# Choosing the absorbance for a shot-noise-limited flux monitor

A probe beam crosses an atomic beam, and a detector counts the photons that get through. A dilute atomic beam removes few photons, so the signal is small. A dense one removes nearly all of them, so few are left to count. The nine problems below find the absorbance between these extremes at which a given supply of photons fixes the atomic density best.

**Conventions.** The absorbance $A$ is the natural one, defined by a transmission $e^{-A}$. The number $N_0$ is the mean count that the detector would register in one measurement without atoms. The count with atoms is $N$, and its mean is $\bar N$. A hat marks an estimate. "Relative error" means the standard deviation of an estimate divided by the true value.

**Premises.** The probe is weak enough to leave the level populations unchanged, and narrow enough in frequency for one cross-section $\sigma$ to apply. Photon arrivals are Poisson distributed, and the detector adds no noise or background. Until Problem 8, $N_0$ is known without error.

## Problem 1: From transmission to flux

Atoms of path-averaged density $n$ fill a length $L$ of the probe path. Express $n$ through the transmission. Then relate the relative error of the flux $J=n v$ to that of $n$, for a known mean velocity $v$ along the atomic beam.

### Solution

In a slice of thickness $dz$ and local density $n(z)$, a photon is absorbed with probability $\sigma n(z)\,dz$. The mean photon number $I$ therefore obeys

$$\frac{dI}{dz}=-\sigma n(z) I .$$

Integration over the path gives the Beer–Lambert law,

$$\frac{\bar N}{N_0}=e^{-A},\qquad A=\sigma\int_0^L n(z)\,dz=\sigma nL .$$

Hence

$$n=\frac{1}{\sigma L}\ln\frac{N_0}{\bar N}.$$

With $\sigma$, $L$ and $v$ known, $A$, $n$ and $J$ are proportional to one another. A constant factor cancels from a relative error, so

$$\frac{\sigma_J}{J}=\frac{\sigma_n}{n}=\frac{\sigma_A}{A}.$$

The whole task is now to find $\sigma_A/A$.

> **Predict the next step.** Atoms absorb photons at random, and the detector misses some at random. Do these two lotteries make the count noisier than a Poisson count of the same mean?

## Problem 2: The statistics of the surviving photons

The number $M$ of photons sent in is Poisson distributed with mean $\bar M$. Each is independently transmitted and detected with probability $p=\eta e^{-A}$, where $\eta$ is the detection efficiency. Find the distribution of $N$.

### Solution

For a fixed $M$, the count is binomial. Averaging over $M$ gives

$$P(N)=\sum_{M=N}^{\infty}e^{-\bar M}\frac{\bar M^M}{M!}\,\frac{M!}{N!(M-N)!}\,p^N(1-p)^{M-N}.$$

Take the factors that depend on $N$ alone out of the sum and set $j=M-N$:

$$P(N)=e^{-\bar M}\frac{(p\bar M)^N}{N!}\sum_{j=0}^{\infty}\frac{[(1-p)\bar M]^j}{j!}
=e^{-p\bar M}\frac{(p\bar M)^N}{N!}.$$

This is again a Poisson distribution. The answer to the prediction is no: random losses lower the mean but leave the type of distribution unchanged. Without atoms the mean is $\eta\bar M=N_0$. With atoms,

$$\bar N=N_0e^{-A},\qquad \operatorname{Var}N=\bar N .$$

The efficiency $\eta$ is contained in $N_0$ and needs no further correction.

> **Predict the next step.** The absolute noise $\sqrt{\bar N}$ falls as $A$ grows. Does the error of $A$ fall too?

## Problem 3: The error of the absorbance

Estimate the absorbance by $\hat A=\ln(N_0/N)$. Find its standard deviation to first order in the relative count fluctuation.

### Solution

Write $N=\bar N(1+\delta)$. The fluctuation $\delta$ has mean zero and variance $\bar N/\bar N^2=1/\bar N$. Then

$$\hat A=\ln\frac{N_0}{\bar N}-\ln(1+\delta)=A-\delta+\frac{\delta^2}{2}-\dots$$

For $\bar N\gg1$ the first-order term gives

$$\sigma_A=\frac{1}{\sqrt{\bar N}}=\frac{e^{A/2}}{\sqrt{N_0}} .$$

So the error of $A$ rises with $A$. The logarithm responds to the relative fluctuation of the count, and that grows as the count shrinks.

The second-order term shifts the mean of $\hat A$ by $1/(2\bar N)$. Relative to the standard deviation, this shift is $1/(2\sqrt{\bar N})$, a ratio that Problem 9 evaluates.

> **Predict the next step.** The error $\sigma_A$ is smallest at $A=0$. Is that the best place to measure a density?

## Problem 4: The relative density error

Combine Problems 1 and 3. Describe the result for very small and very large $A$.

### Solution

Dividing $\sigma_A$ by $A$ gives

$$\varepsilon(A)\equiv\frac{\sigma_n}{n}=\frac{e^{A/2}}{A\sqrt{N_0}} .$$

The two factors compete:

- For $A\to0$, $\varepsilon\to 1/(A\sqrt{N_0})$, which diverges. The noise stays finite while the signal vanishes.
- For $A\to\infty$, $e^{A/2}$ grows faster than $A$, so $\varepsilon$ diverges again. The signal is large, but too few photons report it.

At $A=0$ the absolute error is smallest and the relative error is infinite. The best operating point lies between the two limits.

The photon number enters through the common factor $1/\sqrt{N_0}$. More photons lower the whole curve without moving its minimum.

> **Predict the next step.** Guess the best transmission before differentiating: about a half, about a third, or less?

## Problem 5: The optimum

Find the absorbance that minimizes $\varepsilon(A)$ at fixed $N_0$. Show that the minimum is global, and give its value.

### Solution

The logarithm has its minimum at the same place and is easier to differentiate:

$$\ln\varepsilon=\frac A2-\ln A-\frac12\ln N_0 ,$$

$$\frac{d\ln\varepsilon}{dA}=\frac12-\frac1A,\qquad
\frac{d^2\ln\varepsilon}{dA^2}=\frac1{A^2}>0 .$$

The first derivative vanishes at $A=2$. The second is positive for every $A>0$, so this stationary point is the global minimum:

$$\boxed{A_{\rm opt}=2,\qquad \varepsilon_{\min}=\frac{e}{2\sqrt{N_0}}}$$

The transmission there is $e^{-2}$, or 0.135, which is less than a third. In the decadic convention, where the transmission is $10^{-A_{10}}$, the same optimum reads $A_{10}=2/\ln 10$, or 0.869.

> **Predict the next step.** The flux drifts, and the absorbance drifts with it. If $A$ misses its optimum by a factor of two, is it better to be too low or too high?

## Problem 6: The cost of missing the optimum

Find the ratio $r=\varepsilon/\varepsilon_{\min}$. Examine it close to the optimum, and compare the absorbances $2k$ and $2/k$ for $k>1$. Which range of $A$ keeps $r$ below 1.1?

### Solution

Division of the two results gives

$$r(A)=\frac{2}{A}\,e^{A/2-1}.$$

Set $A=2(1+u)$. Then

$$r=\frac{e^u}{1+u}=1+\frac{u^2}{2}+\dots$$

There is no linear term, so a small relative miss $u$ costs an amount of second order.

For a miss by a factor $k$,

$$\ln r(2k)-\ln r(2/k)=k-\frac1k-2\ln k .$$

The right side is zero at $k=1$, and its derivative is $(1-1/k)^2$, which is positive for $k>1$. Too high an absorbance therefore costs more than one too low by the same factor. The table shows this for several values.

| $A$ | transmission | $r$ |
|---|---|---|
| 1/2 | 0.607 | 1.89 |
| 1 | 0.368 | 1.21 |
| 2 | 0.135 | 1 |
| 4 | 0.0183 | 1.36 |
| 8 | 3.35 × 10⁻⁴ | 5.02 |

Solving $r(A)$ = 1.1 on each side of the minimum gives $A$ = 1.25 and $A$ = 3.00. Since $\ln r$ is convex, $r$ stays below the chosen limit everywhere between them.

A broad minimum surrounds $A=2$, and the error rises less on halving the absorbance to $A=1$ than on doubling it to $A=4$. The curve is the ratio $r(A)$, drawn with the chosen limit of 1.1; the photon supply $N_0$ is the same at every $A$ and cancels from the ratio.

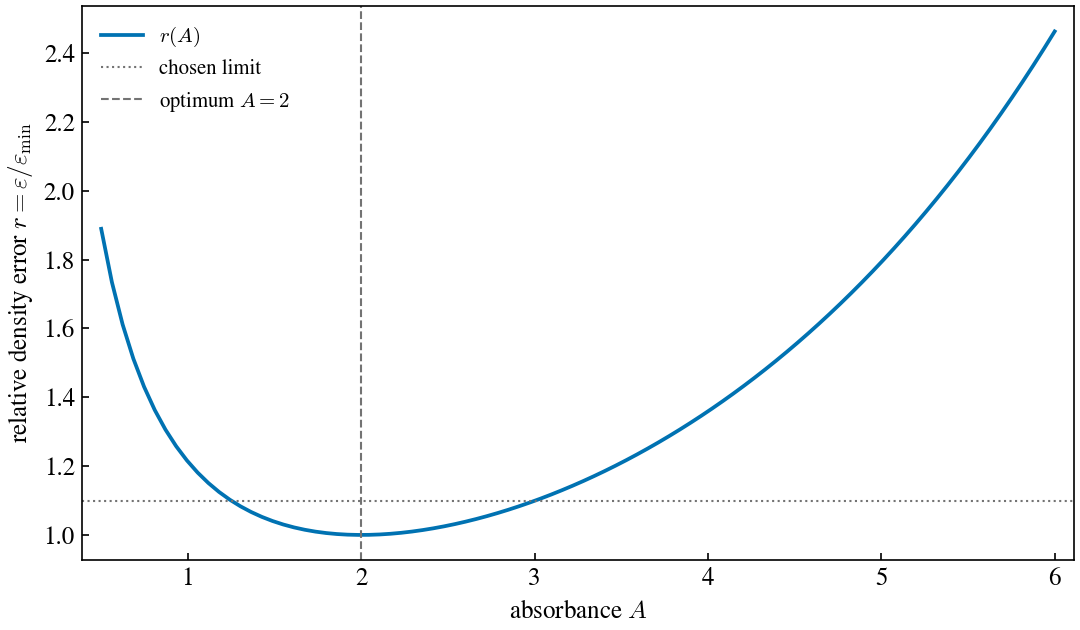

> **Predict the next step.** The estimate used a logarithm. Could a cleverer formula extract a smaller error from the same count?

## Problem 7: A bound for unbiased estimators

Use the Cramér–Rao theorem to bound the variance of any unbiased estimate of $A$ made from the Poisson count $N$ with known $N_0$.

### Solution

The theorem states that, for a distribution that depends smoothly on $A$ and has a support independent of $A$, an unbiased estimate obeys $\operatorname{Var}\hat A\ge 1/\mathcal I$. Here $\mathcal I$ is the Fisher information, the mean square of $\partial\ln P/\partial A$. The Poisson distribution meets these conditions.

With $\bar N=N_0e^{-A}$,

$$\ln P=N\ln\bar N-\bar N-\ln N! .$$

Since $\partial\bar N/\partial A=-\bar N$,

$$\frac{\partial\ln P}{\partial A}=\left(\frac{N}{\bar N}-1\right)(-\bar N)=\bar N-N .$$

Its mean square is the Poisson variance, so $\mathcal I=\bar N$ and

$$\frac{\sqrt{\operatorname{Var}\hat A}}{A}\ge\frac{e^{A/2}}{A\sqrt{N_0}} .$$

The right side is $\varepsilon(A)$ from Problem 4. To first order in $\delta$, the logarithmic estimate is unbiased and reaches this bound. Another unbiased formula cannot lower it, and the bound itself is smallest at $A=2$.

> **Predict the next step.** Suppose that $N_0$ must itself be measured by counting. Does the best absorbance move up or down?

## Problem 8: What a well-known reference contributes

The atomic beam is blocked, and a reference count is taken with $K$ times the photon supply of the measurement. Find the new optimum, and recover $A=2$ as a limit.

### Solution

The reference count has mean $KN_0$. Divided by $K$, it estimates $N_0$ with relative variance $1/(KN_0)$. The two counts are independent, so their relative variances add in the logarithm:

$$\sigma_A^2=\frac{e^A+q}{N_0},\qquad q=\frac1K,\qquad
\varepsilon^2=\frac{e^A+q}{A^2N_0}.$$

The derivative of $\varepsilon^2$ has the sign of

$$Ae^A-2(e^A+q)=(A-2)e^A-2q .$$

This is negative for $0<A\le2$. Above $A=2$ it increases steadily and passes through zero once. The minimum therefore satisfies $(A-2)e^{A-2}=2qe^{-2}$, or

$$A_{\rm opt}=2+W(2qe^{-2}),$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=y$ for an argument $y$.

The optimum moves up. Reference noise adds the fixed amount $q/N_0$ to the variance $\sigma_A^2$, and its contribution $q/(A^2N_0)$ to $\varepsilon^2$ falls as $A$ grows. For equal photon supplies, $K=1$, the optimum is $A$ = 2.22, and the least error is 1.44$/\sqrt{N_0}$ instead of 1.36$/\sqrt{N_0}$. For $K\to\infty$, $q\to0$ and $W\to0$, which restores $A=2$.

> **Predict the next step.** Suppose that a single pass through the atomic beam gives $A<2$. With the photon number and the atomic density fixed, what can bring $A$ to 2?

## Problem 9: A titanium beam probed at a resonance line

One measurement has $N_0$ = 10¹⁰ and a well-known reference. Find the best relative error of the Ti flux. Then plan the probe path for a model beam with these assumed parameters:

- density $n$ = 2 × 10⁹ cm$^{-3}$;
- effective cross-section per Ti atom $\sigma$ = 5 × 10⁻¹² cm$^2$, which includes the fraction of atoms in the probed lower level;
- path per pass $L$ = 4 cm;
- mean velocity $v$ = 1000 m/s.

The probe can be folded through the same part of the beam. The passes are assumed lossless apart from absorption by Ti, and $N_0$ is held fixed.

### Solution

**Best error.** At $A=2$ the mean count is $N_0e^{-2}$ = 1.35 × 10⁹, with a standard deviation of 3.68 × 10⁴. The relative density error is

$$\varepsilon_{\min}=\frac{e}{2\sqrt{N_0}},$$

which equals 1.36 × 10⁻⁵. By Problem 1 it is also the relative flux error. This number follows from $N_0$ and the stated premises, without the assumed beam parameters.

**Check of the first-order step.** Problem 3 gave a shift of the mean equal to $1/(2\sqrt{\bar N})$ standard deviations. Here that ratio is 1.36 × 10⁻⁵, so the shift lies far below the random error.

**Single pass.** The model beam has $A_1=\sigma nL$ = 0.0400. Its relative error is

$$\varepsilon_1=\frac{e^{A_1/2}}{A_1\sqrt{N_0}},$$

or 2.55 × 10⁻⁴. This is 18.8 times the minimum. Because $\varepsilon\propto1/\sqrt{N_0}$, a single pass would need 352 times as many photons to match the optimum.

**Folded path.** Each pass adds $A_1$, so $m$ passes give $A=mA_1$. The answer to the prediction is a longer path, with

$$m=\frac{2}{A_1},$$

which is 50 passes. The model flux $J=nv$ is 2.00 × 10¹⁴ cm$^{-2}$ s$^{-1}$, and its shot-noise error at the optimum is 2.72 × 10⁹ cm$^{-2}$ s$^{-1}$.

**Demand on the reference.** A relative error $\rho$ of $N_0$ adds $\rho/A=\rho/2$ to the relative density error, in quadrature. It equals the shot-noise part when $\rho=e/\sqrt{N_0}$, or 2.72 × 10⁻⁵. "Well known" therefore means a reference error far below this value. Under that condition, the monitor performs best at $A=2$ with a relative flux error of 1.36 × 10⁻⁵.